Strain-frequency trade-off of a piezoresistive cantilever accelerometer

Model and central result

A uniform cantilever of length L, width b, thickness h and Young modulus E carries a point mass m at its tip. Its bending stiffness is D = EI, with I = bh³/12. The frame accelerates at a, normal to the beam. The beam is thin, inextensible and linearly elastic, and at first its own mass is neglected. Strain is positive in tension, and a is positive when the mass deflects away from the gauge surface.

The inertial force ma produces the root moment maL and the root curvature κ₀ = maL/D. The tip deflection maL³/(3D) gives the spring constant 3D/L³, so the angular resonance frequency obeys ω₀² = 3D/(mL³). Eliminating D gives

κ₀ = 3a/(L²ω₀²),  ε₀ = hκ₀/2 = 3ha/(2L²ω₀²).

A short longitudinal gauge at the root, with gauge factor K, has ΔR/R = Kε₀. The resistance change is taken relative to a = 0 at the same temperature. Mass, width and modulus enter through ω₀ alone.

Dimensional analysis

The root curvature depends on m, a, L and D, and D can be replaced by ω₀. Among κ₀, m, a, L and ω₀, the mass m alone contains the dimension of mass, so it drops out:

κ₀L = φ(d),  d = a/(ω₀²L).

Here d is the linear tip deflection divided by L. Linearity at small a requires φ = Cd, and the beam calculation supplies C = 3.

The scaling with thickness depends on what is held fixed. At fixed ω₀ and L, ε₀ ∝ h. At fixed m, b, E and L, ε₀ = 6maL/(Ebh²) ∝ h⁻², while ω₀² ∝ h³. In both cases ε₀ω₀² = 3ha/(2L²), so at fixed h, L and a, doubling the frequency divides the strain by four.

Small and large acceleration

Let p = maL²/D = 3d, let s be arc length divided by L, and let θ(s) be the beam's slope angle. The force keeps its direction, so θ″ = −p cos θ, with θ(0) = 0 and θ′(1) = 0. One integration gives κ₀L = √(2p sin θ_L), where θ_L is the tip angle.

For small p, the slope is p(s − s²/2). The lever arm shortens by the fraction ½∫θ²ds = p²/15, hence

φ = 3d(1 − 3d²/5 + …).

For large p, the beam turns parallel to the force. The angle η = π/2 − θ obeys η″ = p sin η, and its decaying solution is tan(η/4) = tan(π/8) exp(−s√p). The free-end condition doubles the small tip value to η_L = 8 tan(π/8) exp(−√p). Since √(sin θ_L) ≈ 1 − η_L²/4,

φ = √(6d) [1 − 16 tan²(π/8) exp(−2√(3d)) + …].

The leading forms 3d and √(6d) meet at d = 2/3. Strain therefore changes from linear in a to proportional to √a near a = 2ω₀²L/3.

Light and heavy beam

Let μ be the beam mass divided by m. The static root moment becomes maL(1 + μ/2). For vibration, write ω₀² = β⁴D/(μmL³). The clamped root and the mass-loaded tip require

μ(1 + cos β cosh β) + β(cos β sinh β − sin β cosh β) = 0,

where β is the lowest positive root. At given ω₀, the strain is ε₀ multiplied by

G(μ) = (β⁴/3)(1/μ + 1/2).

For small μ, the mode shape is w = (3x² − x³)/2, with x measured in units of L. Since ∫w²dx = 33/140, the effective mass is m(1 + 33μ/140) to first order. Thus G = 1 + (1/2 − 33/140)μ = 1 + 37μ/140.

For large μ, β approaches the root β₁ = 1.8751 of 1 + cos β cosh β = 0. In that mode the squared tip amplitude is four times the mean square along the beam. A small tip mass thus changes β⁴ by the factor 1 − 4/μ and the root moment by 1 + 2/μ, so

G = (β₁⁴/6)(1 − 2/μ + …).

The limiting factor is 2.06. The small-μ line reaches it at μ = 4.01, which marks the crossover.

Slow and fast acceleration

For a harmonic acceleration of angular frequency ω, set r = ω/ω₀. With a light beam and damping proportional to the mass's velocity relative to the frame, the strain amplitude is ε₀H, where

H = [(1 − r²)² + r²/Q²]^(−1/2)

and Q is the quality factor. The two expansions are

r ≪ 1: H = 1 + [1 − 1/(2Q²)]r² + …
r ≫ 1: H = r⁻²{1 + [1 − 1/(2Q²)]r⁻² + …}.

The leading forms meet at r = 1, where H = Q. Far above resonance the strain amplitude tends to 3ha/(2L²ω²), which no longer contains ω₀.

The strain amplitude ε₀H of a light beam is plotted against the drive frequency ω/(2π) for three resonance frequencies, with L = 500 µm, h = 10 µm, a = 100 m/s² and strong damping, Q = 1, held fixed. Well below resonance, each doubling of ω₀ divides the strain by four and extends the flat response to twice the frequency. Far above resonance the three curves merge.

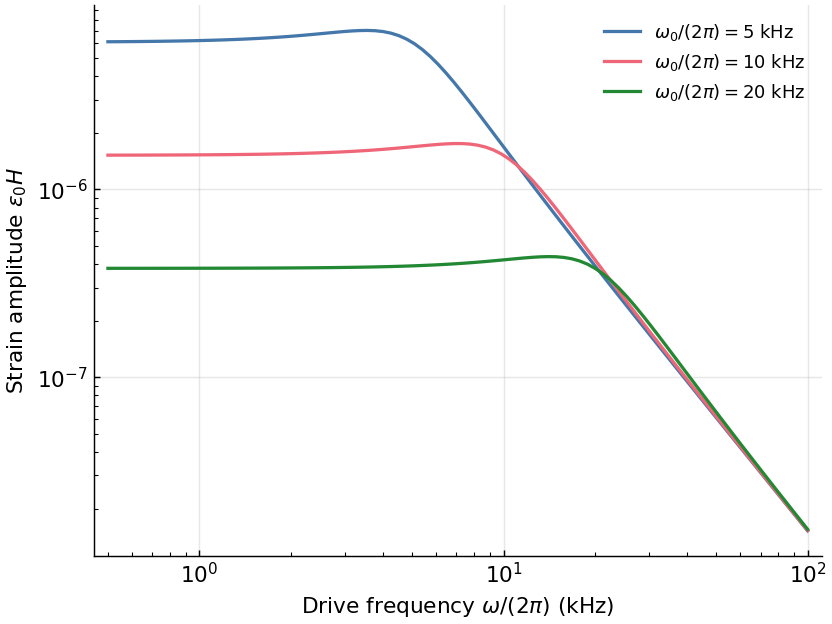

If 2Q² > 1 and a small fractional gain error e is allowed at the band edge ω_B, the leading correction gives ω_B² = eω₀²/[1 − 1/(2Q²)]. The static strain per acceleration is then

ε₀/a = 3he/{2L²ω_B²[1 − 1/(2Q²)]}.

Gauge length and insulating oxide

A gauge extending from the root to x = l, with uniform resistance per length, measures the mean strain. For a light beam the factor is 1 − λ/2, with λ = l/L. This holds up to λ = 1, where half the root strain remains.

Let oxide of thickness t cover the beam, with Young modulus n times that of the beam. A polysilicon gauge of thickness g lies on it, and the gauge's stiffness and mass are neglected. The relation κ₀ = 3a/(L²ω₀²) survives because D now denotes the layered stiffness. Zero net axial force locates the neutral axis, and the gauge midplane lies at the distance

c = h/2 + t + g/2 − nt(h + t)/[2(h + nt)]

from it. The strain factor is 2c/h. For thin films it is 1 + (2 − n)t/h + g/h. For thick oxide, c = t/2 + g/2 + h/(2n) + …. The leading distances h/2 and t/2 meet at t = h.

With beam mass, finite gauge length and oxide together, averaging the static moment gives the factor

A = (2c/h)(β⁴/3)[(1 − λ/2)/μ + (1 − λ + λ²/3)/2].

To first order, A = 1 + 37μ/140 − λ/2 + (2 − n)t/h + g/h.

Numbers for a model sensor at 200 °C

The model beam has L = 500 µm, h = 10 µm and, at the operating temperature, ω₀/(2π) = 10 kHz. The acceleration is 100 m/s². The polysilicon gauge has l = 50 µm and g = 0.4 µm, and the oxide has t = 0.5 µm. The assumed parameters are K = 20, μ = 0.15, n = 0.45 and Q = 5. All results below belong to this model.

Root surface strain ε₀: 1.52 × 10⁻⁶
Relative deflection d: 5.07 × 10⁻⁵
Factor A, first order: 1.107
Factor A, full expression: 1.098
Mean gauge strain Aε₀: 1.67 × 10⁻⁶
Resistance change KAε₀: 3.34 × 10⁻⁵
Acceleration at the crossover d = 2/3: 1.32 × 10⁶ m/s²

For e = 0.05, the leading-order band edge is 2.26 kHz. The full H there is 1.053.

Temperature also sets the Johnson noise. Take a bridge of four equal resistors R at the same temperature T, one of them the gauge, supplied with voltage V. For small ΔR/R the output is VΔR/(4R), and the source resistance is R. With Johnson noise alone, a flat static response and a sharp bandwidth B, the rms equivalent acceleration is

a_n = 4√(4k_BTRB)/(VKAε₀/a).

With assumed R = 5 kΩ and V = 3 V, and with B equal to the band edge above, a_n = 2.17 m/s² at T = (200 + 273.15) K = 473.15 K. At fixed geometry, A, K, R, V, T, Q and e, B ∝ ω₀ and the strain per acceleration varies as ω₀⁻², so a_n ∝ ω₀^(5/2).

With geometry and A held fixed, the temperature slope of the response S = KAε₀/a is

d ln S/dT = d ln K/dT − 2 d ln ω₀/dT.

A fractional fall in ω₀ thus raises the response by twice that fraction to first order, and a fractional fall in K lowers it by the same fraction.